Dear Ruth,

The slope of $\ln k$ against driving force tells you where in imaginary time an electron transfers. The six problems below derive this statement and apply it to a model pair of electron traps in a gate insulator, coupled to one soft and one stiff vibration.

**Conventions.** The electron goes from donor trap D to acceptor trap A. $\Delta G$ is the free energy of A minus that of D, so a downhill transfer has $\Delta G<0$. The electronic coupling $V$ is real, independent of the nuclear coordinates, and treated to second order in the rate (Fermi's golden rule). The modes are harmonic, keep their frequencies $\omega_j$ on transfer, and start in thermal equilibrium at temperature $T$. I write $\beta=1/k_BT$, $x_j=\beta\hbar\omega_j$, $S_j$ for the Huang–Rhys factors, $\lambda_j=S_j\hbar\omega_j$ and $\lambda=\sum_j\lambda_j$. The region $-\lambda<\Delta G<\lambda$ is called normal, and $\Delta G<-\lambda$ inverted.

## Problem 1. From the golden rule to a time integral

For each mode let

$$H_D=\hbar\omega\, b^\dagger b,\qquad H_A=\hbar\omega\,(b^\dagger-\sqrt S)(b-\sqrt S),$$

with $\Delta G$ added once to the acceptor energy. Express the rate through a function of time.

**Solution.** The zero-point energies are equal on both sides and have been dropped. The two vibrational partition functions are equal too, so $\Delta G$ is the difference of the potential minima.

In the golden rule, write the energy delta function as

$$\delta(E_i-E_f)=\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}dt\,e^{i(E_i-E_f)t/\hbar}.$$

The sum over final states is then complete, and

$$k=\frac{V^2}{\hbar^2}\int_{-\infty}^{\infty}dt\,C(t),\qquad C(t)=e^{-i\Delta G t/\hbar}\prod_j\left\langle e^{iH_{D}t/\hbar}e^{-iH_{A}t/\hbar}\right\rangle_j .$$

For one mode, the displacement operator $D=e^{\sqrt S(b^\dagger-b)}$ gives $H_A=DH_DD^\dagger$. The average becomes $\langle e^{X}e^{Y}\rangle$ with

$$X=\sqrt S\,(b^\dagger e^{i\omega t}-b\,e^{-i\omega t}),\qquad Y=-\sqrt S\,(b^\dagger-b).$$

Their commutator is the number $[X,Y]=-2iS\sin\omega t$, hence $e^Xe^Y=e^{X+Y}e^{-iS\sin\omega t}$. The operator $X+Y$ is linear in $b$ and $b^\dagger$, so its thermal average obeys $\langle e^{X+Y}\rangle=e^{\langle (X+Y)^2\rangle/2}$. With $2\bar n+1=\coth(x/2)$,

$$\tfrac12\langle (X+Y)^2\rangle=-S(1-\cos\omega t)\coth(x/2).$$

Therefore

$$C(t)=\exp\Big\{-\frac{i\Delta G t}{\hbar}-\sum_jS_j\Big[\coth\frac{x_j}{2}\,(1-\cos\omega_jt)+i\sin\omega_jt\Big]\Big\}.$$

## Problem 2. Giving discrete lines a rate

Let every $\omega_j$ be an integer multiple of the lowest frequency $\omega_1$, and let $\Delta G$ be an integer multiple of $\hbar\omega_1$. The golden rule then yields delta functions spaced by $\hbar\omega_1$. Define a finite rate, and find the line weight for two modes with $\omega_2=r\omega_1$.

**Solution.** I adopt the convention that each line is spread evenly over one spacing, so that the resonant delta function is replaced by $1/(\hbar\omega_1)$. If $P$ is the total thermal Franck–Condon weight of the resonant transitions, then

$$k=\frac{2\pi V^2}{\hbar^2\omega_1}P=\frac{V^2}{\hbar^2}\int_{-\pi/\omega_1}^{\pi/\omega_1}dt\,C(t).$$

The second form follows because $C(t)$ is a Fourier series with period $2\pi/\omega_1$, and integration over one period keeps its constant term $P$.

To find $P$, combine the two trigonometric terms:

$$\coth\frac{x}{2}\cos\omega t-i\sin\omega t=\frac{\cos(\omega t+ix/2)}{\sinh(x/2)} .$$

The expansion $e^{z\cos\theta}=\sum_pI_p(z)e^{-ip\theta}$, with modified Bessel functions $I_p$, shows that a mode gains $p$ quanta with weight $e^{-S\coth(x/2)}e^{px/2}I_p(z)$, where $z=S/\sinh(x/2)$.

Put $q=-\Delta G/\hbar\omega_1$. Resonance requires $p_1+rp_2=q$, so the exponentials $e^{p_jx_j/2}$ multiply to $e^{-\beta\Delta G/2}$. Hence

$$P=e^{-\beta\Delta G/2-\sum_jS_j\coth(x_j/2)}\sum_{n=-\infty}^{\infty}I_{|q-rn|}(z_1)\,I_{|n|}(z_2).$$

This sum makes no use of a saddle point, so it can check the later steps.

## Problem 3. Finding the saddle

Move the integration line to $t=-i\alpha\beta\hbar+s$ with real $\alpha$ and $s$. Which $\alpha$ makes the integrand stationary at $s=0$, and what sign does it have?

**Solution.** $C(t)$ has no singularities at finite $t$. Under the premises of Problem 2 it is periodic, so the two vertical ends of the shifted contour cancel. The shift leaves the integral unchanged.

At $s=0$ we have $\cos\omega_jt=\cosh\alpha x_j$ and $\sin\omega_jt=-i\sinh\alpha x_j$. The exponent becomes

$$f(\alpha)=-\alpha\beta\Delta G-\sum_jS_j\frac{\cosh(x_j/2)-\cosh[x_j(\alpha-\frac12)]}{\sinh(x_j/2)} .$$

Setting $f'(\alpha)=0$ and using $S_jx_j=\beta\lambda_j$ gives the saddle condition

$$\boxed{\Delta G=\sum_j\lambda_j\frac{\sinh[x_j(\alpha-\frac12)]}{\sinh(x_j/2)}}$$

The right-hand side rises steadily with $\alpha$ and runs from $-\infty$ to $\infty$. Each $\Delta G$ therefore has one real $\alpha$. Three values follow by inspection:

- $\alpha=0$ at $\Delta G=-\lambda$;
- $\alpha=\frac12$ at $\Delta G=0$;
- $\alpha=1$ at $\Delta G=\lambda$.

Since $\alpha$ rises with $\Delta G$, it lies between 0 and 1 in the normal region and is negative in the inverted region.

## Problem 4. The rate

Integrate over $s$ around the saddle.

**Solution.** On the shifted line the modulus of the integrand, relative to its value at $s=0$, is

$$\exp\Big\{-\sum_jS_j\frac{\cosh[x_j(\alpha-\frac12)]}{\sinh(x_j/2)}(1-\cos\omega_js)\Big\}.$$

Within one period of the soft mode, this reaches its maximum at $s=0$ and nowhere else, because $\cos\omega_1s=1$ there alone.

Now let all $S_j$ and $\Delta G$ grow in proportion to a large number $N$, at fixed $x_j$. Then $\alpha$ stays fixed, the peak narrows, and Laplace's method gives the leading term from the second derivative at the saddle:

$$\frac{d^2\ln C}{dt^2}=-F_2,\qquad F_2=\sum_jS_j\omega_j^2\frac{\cosh[x_j(\alpha-\frac12)]}{\sinh(x_j/2)} .$$

The Gaussian integral $\int ds\,e^{-F_2s^2/2}=\sqrt{2\pi/F_2}$ yields

$$\boxed{k=\frac{V^2}{\hbar^2}\sqrt{\frac{2\pi}{F_2}}\;\exp\Big\{-\alpha\beta\Delta G-\sum_jS_j\frac{\cosh(x_j/2)-\cosh[x_j(\alpha-\frac12)]}{\sinh(x_j/2)}\Big\}}$$

## Problem 5. What your slope measures

Define the Brønsted coefficient $b=-d\ln k/d(\beta\Delta G)$ at fixed temperature. Relate it to $\alpha$, take the classical limit, and find how quantum modes change $\alpha$ for a downhill transfer.

**Solution.** The exponent depends on $\Delta G$ directly and through $\alpha$. The second dependence drops out because $f'(\alpha)=0$. The direct one gives

$$-\frac{df}{d(\beta\Delta G)}=\alpha .$$

The prefactor adds a correction. Define

$$K_2=(\beta\hbar)^2F_2,\qquad K_3=\sum_jS_jx_j^3\frac{\sinh[x_j(\alpha-\frac12)]}{\sinh(x_j/2)} .$$

Differentiating the saddle condition gives $d\alpha/d(\beta\Delta G)=1/K_2$, while $dK_2/d\alpha=K_3$. The slope of the saddle-point rate is therefore

$$b=\alpha+\frac{K_3}{2K_2^2}.$$

Both $K_2$ and $K_3$ grow as $N$, so the correction falls as $1/N$. This is the sense in which $b=\alpha$ holds to exponential accuracy.

*Classical limit.* Let all $x_j\to0$ at fixed $\lambda_j$. The ratio of hyperbolic sines tends to $2\alpha-1$, so

$$\alpha_{\rm cl}=\frac12+\frac{\Delta G}{2\lambda}.$$

In the exponent, each mode contributes $-\beta\lambda_j\alpha(1-\alpha)$. With $\Delta G=\lambda(2\alpha-1)$ the total is $-\beta\lambda\alpha^2$, and $F_2\to2\lambda/(\beta\hbar^2)$. The result is the Marcus rate,

$$k_{\rm cl}=\frac{V^2}{\hbar}\sqrt{\frac{\pi\beta}{\lambda}}\;e^{-\beta(\lambda+\Delta G)^2/4\lambda}.$$

*Quantum modes.* Take $\Delta G<0$ and put $u=\frac12-\alpha>0$. The saddle condition reads

$$-\frac{\Delta G}{\lambda}=\sum_j\frac{\lambda_j}{\lambda}\,\frac{\sinh(x_ju)}{\sinh(x_j/2)},$$

whereas the classical one has $2u$ on the right. Because $\sinh(y)/y$ increases for $y>0$, each ratio is below $2u$ for $u<\frac12$ and above it for $u>\frac12$.

- In the downhill normal region, $u$ must exceed its classical value, so $0<\alpha<\alpha_{\rm cl}$.
- In the inverted region, $u$ must stay below its classical value, so $\alpha_{\rm cl}<\alpha<0$.

On both sides of $\Delta G=-\lambda$, quantum modes bring $\alpha$ closer to zero.

## Problem 6. Two modes, from normal to inverted

Let the trap pair have modes at 100 and 1500 cm$^{-1}$ and be held at 300 K. Energies are quoted as wavenumbers $E/hc$. For the model I assume $\lambda_1=$ 4000 cm$^{-1}$, $\lambda_2=$ 1500 cm$^{-1}$ and $V=$ 10 cm$^{-1}$. Find $\alpha$, the slope and the rate for $\Delta G=$ −2000, −5500, −8000 and −10000 cm$^{-1}$.

**Solution.** The dimensionless inputs are $x_1=$ 0.480, $x_2=$ 7.19, $S_1=$ 40 and $S_2=$ 1. The frequency ratio is $r=$ 15, and each $\Delta G$ is an integer multiple of $\hbar\omega_1$, as Problem 2 requires. The total reorganization energy is 5500 cm$^{-1}$ to two figures. The second driving force equals $-\lambda$, so $\alpha=0$ there. For the others I solve the saddle condition numerically.

As a check, I evaluate the line weight $P$ of Problem 2 with its sum cut to $-4\le n\le12$. Its slope is the central difference

$$b_{\rm lines}=-\frac{\ln P(\Delta G+\hbar\omega_1)-\ln P(\Delta G-\hbar\omega_1)}{2x_1}.$$

First the slopes:

| $\Delta G$ (cm$^{-1}$) | $\alpha_{\rm cl}$ | $\alpha$ | $b=\alpha+K_3/2K_2^2$ | $b_{\rm lines}$ |
|---|---|---|---|---|
| −2000 | 0.318 | 0.274 | 0.261 | 0.262 |
| −5500 | 0 | 0 | −0.0228 | −0.0243 |
| −8000 | −0.227 | −0.103 | −0.121 | −0.121 |
| −10000 | −0.409 | −0.159 | −0.173 | −0.173 |

Then the rates:

| $\Delta G$ (cm$^{-1}$) | $k$, saddle point (s$^{-1}$) | $k$, line sum (s$^{-1}$) |
|---|---|---|
| −2000 | 4.40 × 10⁹ | 4.48 × 10⁹ |
| −5500 | 2.37 × 10¹⁰ | 2.38 × 10¹⁰ |
| −8000 | 9.52 × 10⁹ | 9.44 × 10⁹ |
| −10000 | 2.29 × 10⁹ | 2.27 × 10⁹ |

In all four rows the two rates agree within 5 percent. Three consequences bear on how you read a plot of $\ln k$ against driving force.

**The sign change.** The coefficient $\alpha$ is positive in the first row and negative in the last two. A negative value means that making the transfer more downhill slows it.

**The peak.** At $\Delta G=-\lambda$ every term of $K_3$ is negative. There $\alpha=0$, but $b$ is negative, so the saddle-point rate still rises when $\Delta G$ is raised from $-\lambda$ towards zero. If you equate the driving force at the peak with $\lambda$, you leave out this prefactor term.

**The inverted side.** At the most negative $\Delta G$, the stiff mode supplies 47 percent of the sum in the saddle condition, although it holds 27 percent of $\lambda$. Its hyperbolic sine grows faster than the soft mode's, so a smaller shift of $\alpha$ meets the condition. The fall of the rate is correspondingly gentler than in the classical limit: the saddle-point rate is 6.1 times the Marcus rate with the same $\lambda$, $V$ and $T$. If you fitted this model's inverted slope with $\alpha_{\rm cl}$, you would therefore assign it too large a $\lambda$ for the given $\Delta G$.

The plot below shows the saddle-point and Marcus rates against $\Delta G$ for the trap pair at 300 K, with $\lambda_1=$ 4000 cm$^{-1}$, $\lambda_2=$ 1500 cm$^{-1}$ and $V=$ 10 cm$^{-1}$ held fixed, together with the four line sums from the table. The saddle-point curve runs below the Marcus curve near $\Delta G=-\lambda$ and above it on both flanks, and its fall on the inverted side is the gentler one.

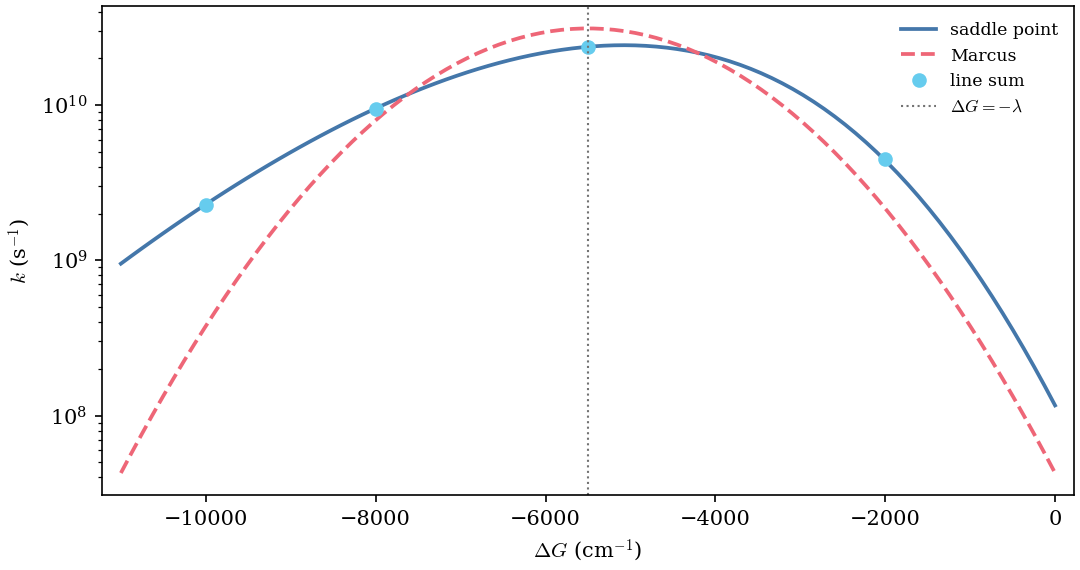

Yours,
Jonas